Dear colleague,

The relaxation after you unload your niobium sample is an instance of a general theorem. For a master equation with probabilities $p_i$ and a positive stationary state $\pi_i$, no measure of the form $\sum_i\pi_if(p_i/\pi_i)$ with convex $f$ can increase, whether or not detailed balance holds. With detailed balance at a fixed temperature, one of these measures is the excess free energy, and its rate of decrease follows from the jump fluxes. I derive both statements and then evaluate them for a model of your oxygen interstitials.

## Premises and conventions

A system has a finite number $N\ge2$ of states, occupied with probabilities $p_i(t)$ that sum to 1. For $i\ne j$, let $W_{ij}\ge0$ be the rate of jumps **from $j$ to $i$**, and put $W_{ii}=0$. The rates do not depend on time. With the one-way fluxes $J_{ij}=W_{ij}p_j$, the master equation is

$$\frac{dp_i}{dt}=\sum_j\left(J_{ij}-J_{ji}\right).\tag{1}$$

I assume a normalised stationary state $\pi$ with every $\pi_i>0$. In terms of the escape rate $r_i=\sum_jW_{ji}$, stationarity reads

$$\sum_jW_{ij}\pi_j=r_i\pi_i.\tag{2}$$

This balances the total inflow to each state against its total outflow. *Detailed balance* is the stronger condition $W_{ij}\pi_j=W_{ji}\pi_i$ for every pair, and I do not assume it before step 6. The process is *irreducible* if every state can be reached from every other by a chain of jumps with nonzero rates. I will tell you where that is used.

Let $f$ be continuous and convex on $[0,\infty)$, and define

$$x_i=\frac{p_i}{\pi_i},\qquad H=\sum_i\pi_if(x_i).\tag{3}$$

The normalisation of $p$ becomes $\sum_i\pi_ix_i=1$. Three choices of $f$ will serve us:

- $f=x\ln x$, with $0\ln0=0$, gives the relative entropy $D(p\|\pi)=\sum_ip_i\ln(p_i/\pi_i)$.
- $f=(x-1)^2$ gives $\chi^2=\sum_i(p_i-\pi_i)^2/\pi_i$.
- $f=\tfrac12|x-1|$ gives the total variation distance $V=\tfrac12\sum_i|p_i-\pi_i|$.

Jensen's inequality says that a convex function of a weighted mean does not exceed the weighted mean of the function. For strictly convex $f$ and positive weights, equality requires all the arguments to coincide. With the weights $\pi_i$ it gives

$$H\ge f\Big(\sum_i\pi_ix_i\Big)=f(1).$$

Thus $D$, $\chi^2$ and $V$ are nonnegative, and they vanish at $p=\pi$.

## 1. The propagator is a stochastic matrix

Write (1) as $dp/dt=Lp$ with $L_{ij}=W_{ij}-r_j\delta_{ij}$. Its solution is $p(t+s)=G(s)p(t)$, where $G(s)=e^{Ls}$. Choose a number $r$ larger than every $r_j$. The matrix $L+r\mathbb{1}$ then has no negative entry, and for $s\ge0$ neither has

$$G(s)=e^{-rs}\sum_{m=0}^\infty\frac{s^m}{m!}\,(L+r\mathbb{1})^m.\tag{4}$$

Each column of $L$ sums to zero by the definition of $r_j$, and $L\pi=0$ by (2). Applying these two facts to the power series of $e^{Ls}$ gives

$$\sum_iG_{ij}=1,\qquad\sum_jG_{ij}\pi_j=\pi_i.\tag{5}$$

A chain of $m$ allowed jumps from $j$ to $i$ makes a positive contribution to the $ij$ entry of the $m$th term of (4). For an irreducible process, therefore, every $G_{ij}(s)$ is positive for $s>0$. Every $p_i$ is then positive at all times after the start, even if you prepare some states empty.

## 2. $H$ does not increase

Divide the solution by $\pi_i$ to obtain the evolution of the ratios:

$$x_i(t+s)=\sum_jK_{ij}\,x_j(t),\qquad K_{ij}=\frac{G_{ij}(s)\,\pi_j}{\pi_i}.$$

The $K_{ij}$ are nonnegative. The second relation in (5) gives $\sum_jK_{ij}=1$, so each new ratio is a weighted mean of the old ones. The first gives $\sum_i\pi_iK_{ij}=\pi_j$. Apply Jensen's inequality for each $i$, multiply by $\pi_i$ and sum:

$$H(t+s)\le\sum_{i,j}\pi_iK_{ij}\,f\big(x_j(t)\big)=\sum_j\pi_jf\big(x_j(t)\big)=H(t).\tag{6}$$

This is the H-theorem. It needs neither irreducibility nor a derivative of $f$, so it covers $V$, whose $f$ has a corner. Wherever $H(t)$ is differentiable, (6) implies $dH/dt\le0$.

## 3. The rate of decrease

To obtain the rate itself, let $f$ be differentiable for $x>0$ and let all $p_i$ be positive. The chain rule and (1) give

$$\frac{dH}{dt}=\sum_if'(x_i)\frac{dp_i}{dt}=\sum_{i,j}\left(J_{ij}-J_{ji}\right)f'(x_i).$$

Exchange the names $i$ and $j$ in the term containing $J_{ji}$, and insert $J_{ij}=W_{ij}\pi_jx_j$:

$$\frac{dH}{dt}=\sum_{i,j}W_{ij}\pi_j\,x_j\left[f'(x_i)-f'(x_j)\right].\tag{7}$$

The individual terms here can have either sign. Stationarity lets us add a zero that removes this difficulty. For any numbers $g_i$,

$$\sum_{i,j}W_{ij}\pi_j\,(g_i-g_j)=\sum_ig_i\,r_i\pi_i-\sum_jg_j\,r_j\pi_j=0,\tag{8}$$

where the first sum was done with (2) and the second with the definition of $r_j$. Choose $g_i=f(x_i)-x_if'(x_i)$ and add (8) to (7). The terms $x_jf'(x_j)$ cancel, and the factor multiplying $W_{ij}\pi_j$ becomes

$$f(x_i)-f(x_j)+(x_j-x_i)f'(x_i).$$

Define

$$B_f(y,z)=f(y)-f(z)-(y-z)f'(z),$$

the height of the graph of $f$ at $y$ above its tangent at $z$. The factor just found is $-B_f(x_j,x_i)$, so

$$\boxed{\;\frac{dH}{dt}=-\sum_{i,j}W_{ij}\pi_j\,B_f(x_j,x_i)\le0.\;}\tag{9}$$

The inequality holds term by term, because a differentiable convex function lies nowhere below its tangents.

## 4. Equality, and the approach to the stationary state

Now let the process be irreducible and $f$ strictly convex, so that $B_f(y,z)>0$ for $y\ne z$. If $dH/dt=0$, every term of (9) vanishes, and $x_i=x_j$ for every pair with $W_{ij}>0$. Chains of such pairs connect all states, so all the $x_i$ share one value, which the normalisation fixes at 1. Conversely, $p=\pi$ makes every term zero. Hence

$$\frac{dH}{dt}=0\quad\text{if and only if}\quad p=\pi.$$

You cannot drop either hypothesis. For a linear $f$, which is convex but not strictly so, $H=f(1)$ for every $p$. For a process made of two sets of states with no jumps between them, you can multiply $\pi$ by different positive factors on the two sets while keeping the total equal to 1. The result is a stationary $p\ne\pi$, for which $H$ is constant.

It remains to show that an irreducible process does approach $\pi$. Take $f=(x-1)^2$, for which $B_f(y,z)=(y-z)^2$, and put $y_i=x_i-1$. Then $\sum_i\pi_iy_i=0$, $\chi^2=\sum_i\pi_iy_i^2$, and (9) becomes

$$\frac{d\chi^2}{dt}=-Q(y),\qquad Q(y)=\sum_{i,j}W_{ij}\pi_j\,(y_i-y_j)^2.$$

On the closed, bounded set defined by $\sum_i\pi_iy_i=0$ and $\sum_i\pi_iy_i^2=1$, the $y_i$ cannot all be equal, so $Q$ is positive there. Being continuous, it has a minimum $\gamma>0$ on that set. Since $Q$ and $\chi^2$ are both quadratic in $y$, rescaling gives $Q\ge\gamma\chi^2$ for every distribution. Integration yields

$$\chi^2(t)\le\chi^2(0)\,e^{-\gamma t}.\tag{10}$$

Every initial distribution therefore tends to $\pi$, the stationary state is unique, and $H\to f(1)$ by continuity. Moreover, $\ln x\le x-1$ gives $D\le\sum_ip_i(x_i-1)=\chi^2$, so the right side of (10) also bounds the relative entropy.

## 5. A case without detailed balance

Take three states on a ring, with jumps $1\to2\to3\to1$ at rate $k$ and no reverse jumps. The uniform state satisfies (2), while detailed balance fails on every link. The nonzero eigenvalues of $L$ are $k(-3\pm\mathrm{i}\sqrt3)/2$, so the populations perform damped oscillations about $1/3$.

For $f=x\ln x$ one has $B_f(y,z)=y\ln(y/z)-y+z$. Insert this in (9), counting the indices cyclically. The linear terms cancel around the ring and leave

$$\frac{dD}{dt}=-k\sum_jp_j\ln\frac{p_j}{p_{j+1}}.$$

The sum is the relative entropy of $p$ with respect to its own cyclic shift, which is positive unless $p$ is uniform. You would see the individual populations overshoot while $D$ falls steadily.

## 6. Detailed balance and the free energy

Now give state $i$ the energy $E_i$, couple the system to a bath at temperature $T$, and assume detailed balance with respect to the Boltzmann distribution:

$$\pi_i=\frac{e^{-E_i/k_BT}}{Z},\qquad W_{ij}\pi_j=W_{ji}\pi_i,\tag{11}$$

where $Z=\sum_ie^{-E_i/k_BT}$. Summing the second relation over $j$ reproduces (2), so the preceding results apply. For an arbitrary distribution define

$$U=\sum_ip_iE_i,\qquad S=-k_B\sum_ip_i\ln p_i,\qquad F[p]=U-TS.$$

Substituting $\ln\pi_i=-E_i/k_BT-\ln Z$ in the definition of $D$ gives $D=-S/k_B+U/k_BT+\ln Z$. With $F_{\rm eq}=F[\pi]=-k_BT\ln Z$, this is

$$\boxed{\;D(p\|\pi)=\frac{F[p]-F_{\rm eq}}{k_BT}.\;}\tag{12}$$

For the rate, take all $p_i>0$ and use $f'=\ln x+1$. The constant drops out because $\sum_idp_i/dt=0$. The net flux $J_{ij}-J_{ji}$ changes sign when $i$ and $j$ are exchanged, so averaging the double sum with its relabelled copy gives

$$\frac{dD}{dt}=\sum_{i,j}(J_{ij}-J_{ji})\ln x_i=-\frac12\sum_{i,j}(J_{ij}-J_{ji})\ln\frac{x_j}{x_i}.\tag{13}$$

Equation (13) has not used detailed balance. That condition enters through the ratio of opposite fluxes on a link with nonzero rates:

$$\frac{J_{ij}}{J_{ji}}=\frac{W_{ij}\pi_j\,x_j}{W_{ji}\pi_i\,x_i}=\frac{x_j}{x_i}.$$

Therefore

$$\boxed{\;\frac{dD}{dt}=-\Phi,\qquad\Phi=\frac12\sum_{i,j}(J_{ij}-J_{ji})\ln\frac{J_{ij}}{J_{ji}}\ge0.\;}\tag{14}$$

The sum runs over ordered pairs with nonzero rates, and the factor $1/2$ compensates for counting each link twice. Each term is nonnegative, since the difference and the logarithm have the same sign.

With the energies fixed, no work is done, and the bath receives heat at the rate $-dU/dt$. The entropy of system and bath together then grows at the rate

$$\frac{dS}{dt}-\frac1T\frac{dU}{dt}=-\frac1T\frac{dF}{dt}=k_B\Phi.$$

For an irreducible process $D$ tends to zero, so the whole relaxation produces the entropy $k_BD(0)$.

Unlike (9), equation (14) does require detailed balance. Suppose every jump has a reverse, but the stationary fluxes on some link are unequal. At $p=\pi$ that link makes $\Phi$ positive, whereas $dD/dt=0$.

## 7. Oxygen in niobium after unloading

I treat your sample as a cubic single crystal with linear elasticity and assume the following model for the oxygen. The atoms occupy three equally numerous classes of interstitial sites, with tetragonal axes along the cube axes $i=1,2,3$. They are spread uniformly within each class, so their positional entropy adds the same constant to $F[p]$ and $F_{\rm eq}$. They are independent: each responds to the strain $\varepsilon$ caused by the applied stress, and not to the strain caused by the others.

A site of class $i$ has an elastic dipole with component $P_\perp+\delta P$ along its axis and $P_\perp$ across it. Its energy is, up to a common constant,

$$E_i=-P_\perp\operatorname{tr}\varepsilon-\delta P\,\varepsilon_{ii},$$

with no sum over $i$.

**Under load.** Apply a tensile stress $\sigma$ along axis 1. Symmetry gives $\varepsilon_{22}=\varepsilon_{33}$, and subtracting Hooke's law for axis 2 from that for axis 1 gives $\sigma=(C_{11}-C_{12})(\varepsilon_{11}-\varepsilon_{22})$. Class 1 therefore lies below the other two by

$$\Delta=\frac{\delta P\,\sigma}{C_{11}-C_{12}}.$$

Describe the populations by an alignment $a=p_1-p_2$, so that $p_1=(1+2a)/3$ and $p_2=p_3=(1-a)/3$. Hold the load until the Boltzmann ratio $p_1/p_2=e^u$ is established, with $u=\Delta/k_BT$. Solving for the alignment gives

$$a_0=\frac{e^u-1}{e^u+2}.$$

**After unloading.** Remove the stress at $t=0$, so quickly that no atom jumps meanwhile. The three energies become equal, and the reference state for $t>0$ is $\pi_i=1/3$. Let an atom pass from its class to each of the other two at the rate $w=\nu e^{-E_m/k_BT}$. This process is irreducible and satisfies (11). Equation (1) becomes $dp_i/dt=w(1-3p_i)$, whence

$$a(t)=a_0e^{-t/\tau},\qquad\tau=\frac1{3w}.$$

The ratios are $x_1=1+2a$ and $x_2=x_3=1-a$, and definition (3) gives $V=2a/3$, $\chi^2=2a^2$ and

$$D=\tfrac13\left[(1+2a)\ln(1+2a)+2(1-a)\ln(1-a)\right].\tag{15}$$

The links from class 1 to classes 2 and 3 each carry the net flux $wa$, and the link between 2 and 3 carries none. Equation (14) therefore gives

$$\Phi=2wa\ln\frac{1+2a}{1-a}.\tag{16}$$

You can check this directly: (15) has the derivative $dD/da=\tfrac23\ln[(1+2a)/(1-a)]$, and multiplying by $da/dt=-3wa$ returns $-\Phi$.

**What you measure.** With $n$ oxygen atoms per unit volume, the energy density is the elastic energy plus $n\sum_ip_iE_i$. At zero stress its derivatives with respect to the strains vanish. Subtracting the conditions for axes 1 and 2 leaves the anelastic strain difference

$$\eta=\varepsilon_{11}-\varepsilon_{22}=\frac{n\,\delta P\,a}{C_{11}-C_{12}}.$$

Your strain record thus supplies $a(t)=a_0\,\eta(t)/\eta(0)$, and through (15) and (16) the free energy and the entropy production.

**Numbers.** I use the compiled room-temperature values for Nb listed by Blaschke, $C_{11}$ = 246.5 GPa and $C_{12}$ = 134.5 GPa. The conditions are $T$ = 300 K, $\sigma$ = 100 MPa and $n$ = 10¹⁹ cm⁻³. The dipole anisotropy $\delta P$ = 8 eV, the prefactor $\nu$ = 10¹³ s⁻¹ and the barrier $E_m$ = 1.0 eV are assumed, so the results below belong to the model.

The splitting is $\Delta$ = 7.14 meV, which gives $u$ = 0.276 and an initial population $p_1$ = 0.397. The jump rate is $w$ = 1.59 × 10⁻⁴ s⁻¹ and the relaxation time is $\tau$ = 2100 s.

| $t/\tau$ | $a$ | $\eta$ | $V$ | $\chi^2$ | $D$ | $\Phi$ (s⁻¹) |
|---|---|---|---|---|---|---|
| 0 | 0.0959 | 1.10 × 10⁻⁵ | 0.0639 | 0.0184 | 0.00894 | 8.41 × 10⁻⁶ |
| 1 | 0.0353 | 4.04 × 10⁻⁶ | 0.0235 | 0.00249 | 0.00123 | 1.17 × 10⁻⁶ |
| 2 | 0.0130 | 1.49 × 10⁻⁶ | 0.00865 | 3.37 × 10⁻⁴ | 1.68 × 10⁻⁴ | 1.59 × 10⁻⁷ |
| 3 | 0.00477 | 5.46 × 10⁻⁷ | 0.00318 | 4.56 × 10⁻⁵ | 2.28 × 10⁻⁵ | 2.17 × 10⁻⁸ |

All three divergences decrease, as (6) requires, and $D$ stays below $\chi^2$. By (12), the excess free energy just after unloading is 0.231 meV per oxygen atom, or 370 J/m³. Because the three site energies are equal, $U$ stays constant and the bath receives no net heat. The entire loss of free energy is a gain of configurational entropy, amounting to 0.00894 $k_B$ per atom, which is the time integral of $k_B\Phi$.

Finally, expanding (15) gives $D=a^2-a^3/3+O(a^4)$, while $\eta$ is linear in $a$. As you watch the strain decay with the time constant 2100 s, the excess free energy decays at late times with half that constant, 1050 s.

The alignment $a$ and the measures $V$, $\chi^2$ and $D$ are plotted on a logarithmic scale against $t/\tau$, after a load of 100 MPa is removed at 300 K. The lines for $a$ and $V$ fall at the same rate as your strain, while $\chi^2$ falls with twice their slope. Because the initial alignment is only 0.0959, $D$ stays close to $a^2=\chi^2/2$, so the excess free energy decays at nearly twice the rate of the strain from the very start.

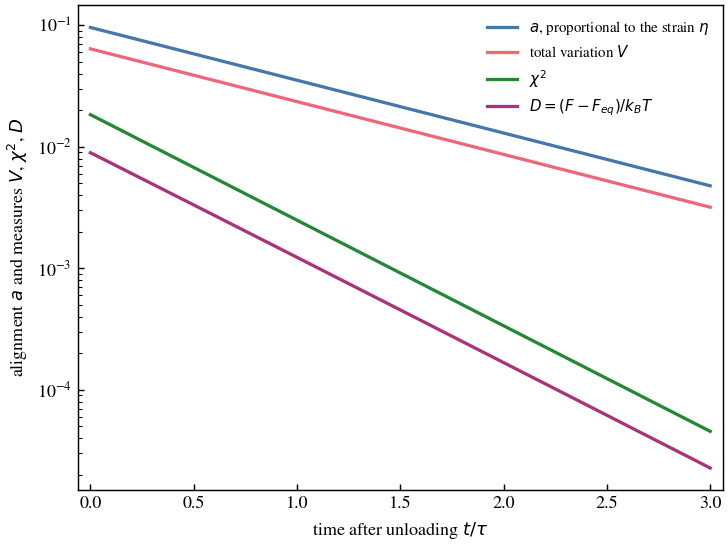

